\section*{Reading oxidation parameters from a mixed phase diagram}

A contact-metal film of two metals A and B is annealed at fixed temperature $T$ and fixed total pressure $p_{\rm tot}$, in an ambient that sets the oxygen pressure $p$. The diagram for this process has the axes
\begin{equation}
L=\log_{10}(p/p^\circ),\qquad X=\frac{N_B}{N_A+N_B},
\label{axes}
\end{equation}
with $p^\circ=1$ bar and $N_i$ the amount of element $i$ in the condensed phases. The first axis is a potential and the second is a molar variable. The task is to infer three oxidation parameters of a model film from a few points of this diagram, together with their errors. Hillert's phase field rule tells which readings carry which information.

The premises are full equilibrium, an ideal gas that serves as oxygen reservoir and is not counted as a phase, and a film whose surface and stress energies are left out.

\subsection*{1. The phase field rule}

Let $C$ be the number of components and $P$ the number of coexisting phases. Measure the size of a phase by its metal content $N=N_A+N_B$. The Gibbs--Duhem relation of each phase then reads
\begin{equation}
d\mu_A=-\sum_{i=1}^{C+1} z_i\,dY_i,
\label{gd}
\end{equation}
where, for the components A, B and O,
\begin{equation}
Y=(T,\,-p_{\rm tot},\,\mu_O,\,\mu_B-\mu_A),\qquad
z=\left(\frac{S}{N},\,\frac{V}{N},\,\frac{N_O}{N},\,\frac{N_B}{N}\right).
\label{pairs}
\end{equation}
Each $z_i$ is the molar variable conjugate to $Y_i$. The fraction $X$ is therefore conjugate to $\mu_B-\mu_A$, and $L$ stands for $\mu_O$, because $\mu_O$ is a linear increasing function of $L$ at fixed $T$.

Coexisting phases share $\mu_A$ and all $Y_i$. Subtracting \eqref{gd} for phase 1 from \eqref{gd} for phase $j$ gives $P-1$ conditions
\begin{equation}
\sum_i \bigl(z_i^{(j)}-z_i^{(1)}\bigr)dY_i=0,\qquad j=2,\dots,P .
\label{coex}
\end{equation}
If they are independent, the equilibrium has $C+2-P$ free potentials, which is Gibbs' phase rule.

Now replace $n_m$ of the potentials by their conjugate molar variables, averaged over the phases with the metal shares of the phases as weights. Let $D$ be the $(P-1)\times n_m$ matrix of the differences in \eqref{coex} that belong to the replaced pairs. Two premises are used: $D$ has the largest rank its shape allows, and in each phase the matrix $\partial z/\partial Y$ of the replaced pairs is positive definite (strict stability).

\textbf{Case $P\ge n_m+1$.} Hold the kept potentials. Then \eqref{coex} becomes $D\,dY=0$, and the rank $n_m$ of $D$ forces $dY=0$. The field thus extends in $C+2-P$ directions when projected on the kept potentials. At each such point the averaged molar variables fill the convex hull of the phase points, which has dimension $n_m$. The total is $C+2-P+n_m$.

\textbf{Case $P\le n_m$.} The conditions can be solved for $P-1$ replaced potentials, so all $C+1-n_m$ kept potentials are free. Two kinds of change remain at fixed kept potentials. Changing the phase shares moves the average along the rows of $D$. Changing the replaced potentials along a vector $k$ with $Dk=0$ moves it by $\chi k$, where $\chi$ is the weighted mean of the matrices $\partial z/\partial Y$. If $\chi k$ were a combination of rows of $D$, then $k^{T}\chi k=0$ and hence $k=0$. The two kinds of change are independent, span $(P-1)+(n_m-P+1)=n_m$ dimensions, and the field has the full dimension $C+1$.

Finally fix $n_s$ of the variables, potential or molar, at values that cut the field transversely. Each fixed variable removes one dimension. The diagram has dimension $r$ and the field has dimension $d$, with
\begin{equation}
r=C+1-n_s,\qquad
d=\begin{cases}C+2-P-n_s+n_m, & P\ge n_m+1,\\ r, & P\le n_m.\end{cases}
\label{rule}
\end{equation}
Here $n_m$ counts every molar variable, whether it is an axis or is fixed. In the first case the field has $C+2-P$ potential directions, so it appears at generic values of $n_p$ fixed potentials only if
\begin{equation}
n_p\le C+2-P .
\label{exist}
\end{equation}

For A--B--O at fixed $T$ and $p_{\rm tot}$, $C=3$, $n_s=n_p=2$ and $r=2$. The rule gives these dimensions:

\begin{center}
\begin{tabular}{lccc}
axes & $P=1$ & $P=2$ & $P=3$\\ \hline
$\mu_O$ and $\mu_B-\mu_A$ ($n_m=0$) & 2 & 1 & 0\\
$\mu_O$ and $X$ ($n_m=1$) & 2 & 2 & 1\\
$N_O/N$ and $X$ ($n_m=2$) & 2 & 2 & 2
\end{tabular}
\end{center}

Four phases violate \eqref{exist} and do not appear at generic $T$ and $p_{\rm tot}$, although \eqref{rule} alone would give $d=0$ for them in the mixed diagram.

The middle row governs the readings. A two-phase field is an area, but just one potential is free in it. Once $L$ is set, the compositions of both phases follow, whatever the mean $X$ of the film. A three-phase field is a line at one value of $L$, parallel to the $X$ axis. A two-phase anneal at known $L$ thus yields two numbers about the material, and the position of a three-phase line yields one.

\subsection*{2. The model and its three unknowns}

The assumed model has three condensed phases: an ideal alloy with B fraction $x$ and no dissolved oxygen, an ideal monoxide (A,B)O with B fraction $y$ among its metal atoms, and a pure oxide A$_3$O$_4$. The first two have fixed $N_O/N$. They satisfy the stability premise for the pair $(\mu_B-\mu_A,X)$. Pure A$_3$O$_4$ does not, so its single-phase field in the mixed diagram is a line at $X=0$. With $N_O/N$ as a further molar axis the premise fails for the alloy and the monoxide too, and their single-phase fields shrink to lines.

The unknowns are the values of $L$ at which pure phases coexist: $L_A$ for A with AO, $L_B$ for B with BO, and $L_S$ for AO with A$_3$O$_4$. The law of mass action for A $+\frac12$O$_2$ = AO and for B $+\frac12$O$_2$ = BO gives
\begin{equation}
1-y=a(1-x),\quad y=bx,\quad a=10^{(L-L_A)/2},\quad b=10^{(L-L_B)/2}.
\label{mass}
\end{equation}
Solving for the compositions,
\begin{equation}
x=\frac{a-1}{a-b},\qquad y=\frac{b(a-1)}{a-b},\qquad L_A<L<L_B .
\label{lens}
\end{equation}
For 3AO $+\frac12$O$_2$ = A$_3$O$_4$ the equilibrium condition is
\begin{equation}
L+6\log_{10}(1-y)=L_S .
\label{spinel}
\end{equation}
If the left side is smaller than $L_S$, A$_3$O$_4$ is undersaturated and absent. If it is larger, the alloy--monoxide pair is unstable against forming A$_3$O$_4$.

\subsection*{3. The data}

The following values are made for this exercise and rounded as data are. The temperature is 1100 K. Two anneals ended with alloy and monoxide:

\begin{center}
\begin{tabular}{lccc}
anneal & $L$ & $x$ & $y$\\ \hline
1 & $-13.60$ & 0.414 & 0.043\\
2 & $-12.00$ & 0.965 & 0.620
\end{tabular}
\end{center}

In a third series with mean $X=0.30$, $L$ was raised in steps. Alloy and monoxide gave way to alloy and A$_3$O$_4$ at $L_E=-13.35$.

The standard errors are $\sigma_x=0.004$ for each fraction, $\sigma_L=0.02$ for $L$ in each of the two anneals, and $\sigma_E=0.03$ for $L_E$. All errors are taken as independent and small enough for first-order propagation.

\subsection*{4. Inferring $L_A$ and $L_B$}

Equation \eqref{mass} can be solved for the unknowns in each anneal:
\begin{equation}
L_A=L-2\log_{10}\frac{1-y}{1-x},\qquad L_B=L-2\log_{10}\frac{y}{x}.
\label{invert}
\end{equation}
Differentiation and addition of the independent variances give
\begin{equation}
\begin{aligned}
\sigma^2(L_A)&=\sigma_L^2+\left(\frac{2\sigma_x}{\ln 10}\right)^2\left[\frac{1}{(1-x)^2}+\frac{1}{(1-y)^2}\right],\\
\sigma^2(L_B)&=\sigma_L^2+\left(\frac{2\sigma_x}{\ln 10}\right)^2\left[\frac{1}{x^2}+\frac{1}{y^2}\right].
\end{aligned}
\label{var}
\end{equation}
A small metal fraction in either phase inflates the error of the parameter that depends on it. The results are:

\begin{center}
\begin{tabular}{lcc}
anneal & $L_A$ & $L_B$\\ \hline
1 & $-14.026\pm 0.021$ & $-11.633\pm 0.084$\\
2 & $-14.071\pm 0.102$ & $-11.616\pm 0.021$
\end{tabular}
\end{center}

Anneal 1 fixes $L_A$ better, and anneal 2 fixes $L_B$ better. We adopt these two values, whose errors are independent because they come from different anneals. The other two values serve as checks. The two estimates of $L_A$ differ by 0.44 combined standard errors and those of $L_B$ by 0.20, so the data do not contradict the ideal-solution model.

\subsection*{5. Inferring $L_S$ from the three-phase line}

The position of the three-phase line gives one number, $L_E$, and one unknown is left. From \eqref{lens},
\begin{equation}
1-y=\frac{a(1-b)}{a-b}=\frac{1-b}{1-\rho},\qquad \rho=\frac{b}{a}=10^{(L_A-L_B)/2},
\label{rho}
\end{equation}
where $\rho$ does not depend on $L$. Inserting this in \eqref{spinel} at $L=L_E$, with $b_E=10^{(L_E-L_B)/2}$, yields
\begin{equation}
L_S=L_E+6\log_{10}(1-b_E)-6\log_{10}(1-\rho).
\label{ls}
\end{equation}
The data give $b_E=0.136$, $\rho=0.0624$ and $L_S=-13.563$. The phases on the line have $y_E=0.0783$ and $x_E=0.577$. The mean fraction of the third series lies between these values, as the observed change of phases requires.

For the error, differentiate \eqref{ls}:
\begin{equation}
dL_S=\eta_E\,dL_E+c_A\,dL_A+c_B\,dL_B,
\label{dls}
\end{equation}
\begin{equation}
\eta_E=\frac{1-4b_E}{1-b_E},\qquad c_A=\frac{3\rho}{1-\rho},\qquad c_B=\frac{3b_E}{1-b_E}-\frac{3\rho}{1-\rho}.
\label{coeffs}
\end{equation}
Here $\eta_E=0.529$, $c_A=0.199$ and $c_B=0.272$. With independent errors,
\begin{equation}
\sigma(L_S)=\sqrt{\eta_E^2\sigma_E^2+c_A^2\sigma^2(L_A)+c_B^2\sigma^2(L_B)}=0.017.
\label{sls}
\end{equation}
This is smaller than $\sigma_E$ itself. The three coefficients add up to 1. A calibration error $\delta$ common to all oxygen readings therefore shifts $L_A$, $L_B$ and $L_S$ alike by $\delta$. Such an error violates the assumed independence and does not average out.

The factor $\eta_E$ has a geometrical meaning. In the plane of $N_O/N$ and $X$ the three phases lie at $(0,x)$, $(1,y)$ and $(4/3,0)$. The determinant of the differences from the alloy point is
\begin{equation}
\Delta=\det\begin{pmatrix}1&y-x\\ 4/3&-x\end{pmatrix}=\frac{x-4y}{3},
\qquad \eta=\frac{x-4y}{x-y}=\frac{3\Delta}{x-y},
\label{det}
\end{equation}
where $y=bx$ was used. If $\Delta=0$, the three phase points are collinear and the conditions \eqref{coex} at fixed $T$ and $p_{\rm tot}$ are no longer independent. The premise behind the count of potentials then fails, and at the same place $L_E$ ceases to respond regularly to $L_S$, since $\partial L_E/\partial L_S=1/\eta$ diverges.

\subsection*{6. A second three-phase line}

The inferred model predicts a line that was not measured. Since $\rho$ is the same at every $L$, and $L=L_B+2\log_{10}b$, equation \eqref{ls} states that $2\log_{10}b+6\log_{10}(1-b)$ has the same value on every alloy--monoxide--A$_3$O$_4$ line. Equivalently,
\begin{equation}
b_F(1-b_F)^3=b_E(1-b_E)^3,\qquad L_F=L_B+2\log_{10}b_F .
\label{second}
\end{equation}
The function $b(1-b)^3$ rises from zero to a maximum at $b=1/4$ and falls back to zero at $b=1$. As $b_E$ lies below $1/4$, there is one further solution above it: $b_F=0.394$, hence $L_F=-12.424$.

Between $L_E$ and $L_F$ the function exceeds its value on the lines, so the left side of \eqref{spinel} exceeds $L_S$ and the alloy--monoxide pair is unstable. Its two-phase field is split into a part below $L_E$ and a part above $L_F$. Anneal 1 lies in the lower part and anneal 2 in the upper part, as their observed phases require.

Both compositions rise with $L$, and the alloy stays richer in B than the monoxide across the range plotted. The curves are $x$ and $y$ from \eqref{lens} with $L_A=-14.026$ and $L_B=-11.616$ held fixed, the points are the readings of the two anneals, and the vertical lines mark $L_E$ and $L_F$. Between these lines the curves describe the unstable alloy–monoxide pair, so only their outer parts bound the stable two-phase field.

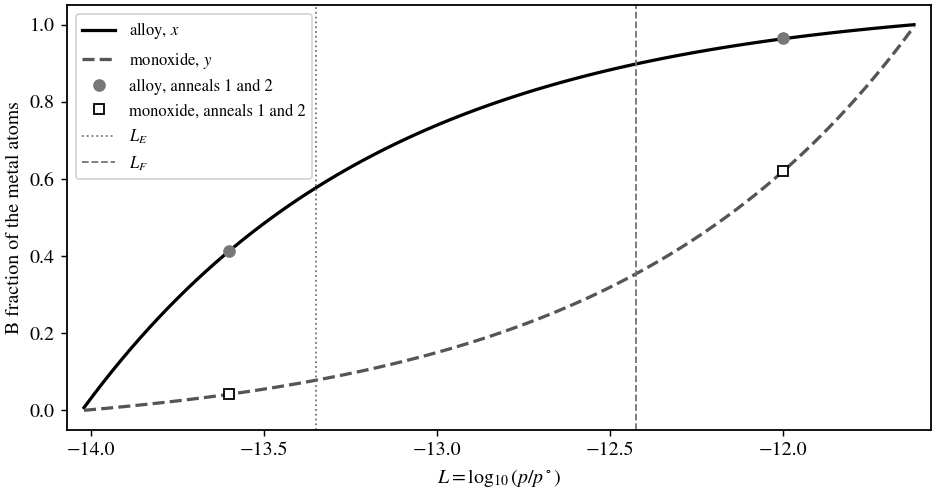

The parameter $L_A$ has dropped out of \eqref{second}. Taking the logarithmic differential gives $\eta_E(dL_E-dL_B)=\eta_F(dL_F-dL_B)$, where $\eta_F$ is $\eta$ at $b_F$. Therefore
\begin{equation}
dL_F=m\,dL_E+(1-m)\,dL_B,\qquad m=\frac{\eta_E}{\eta_F}.
\label{dlf}
\end{equation}
Since $\eta_F$ is negative, so is $m$, and an error in $L_B$ enters with a factor larger than 1. Here $1-m=1.56$, and
\begin{equation}
\sigma(L_F)=\sqrt{m^2\sigma_E^2+(1-m)^2\sigma^2(L_B)}=0.037.
\label{slf}
\end{equation}
This form starts from the independent quantities $L_E$ and $L_B$. Adding variances of $L_S$ and $L_B$ instead would ignore their correlation, which \eqref{dls} creates.

The error budget shows where a better measurement pays. The share of $L_B$ in the variance of $L_F$ is 79 percent, and most of the variance of $L_B$ stems from the oxygen reading of anneal 2. Halving that one reading error would lower $\sigma(L_F)$ to 0.025.

\subsection*{7. Result in energy units}

For each reaction with $\frac12$O$_2$ the equilibrium constant is $K=10^{-L_i/2}$, so that
\begin{equation}
\Delta G_i^\circ=-RT\ln K=\frac{RT\ln 10}{2}\,L_i,\qquad
\sigma(\Delta G_i^\circ)=\frac{RT\ln 10}{2}\,\sigma(L_i),
\label{energy}
\end{equation}
with $T$ taken as free of error. The parameters of the model film are:

\begin{center}
\begin{tabular}{lcc}
reaction & $L_i$ & $\Delta G_i^\circ$ in kJ/mol\\ \hline
A $+\frac12$O$_2$ = AO & $-14.026\pm 0.021$ & $-147.7\pm 0.2$\\
B $+\frac12$O$_2$ = BO & $-11.616\pm 0.021$ & $-122.3\pm 0.2$\\
3AO $+\frac12$O$_2$ = A$_3$O$_4$ & $-13.563\pm 0.017$ & $-142.8\pm 0.2$
\end{tabular}
\end{center}

The energies refer to one mole of each reaction as written. Two points in two-phase areas and one three-phase line have fixed all three parameters, with a second estimate of $L_A$ and of $L_B$ as checks.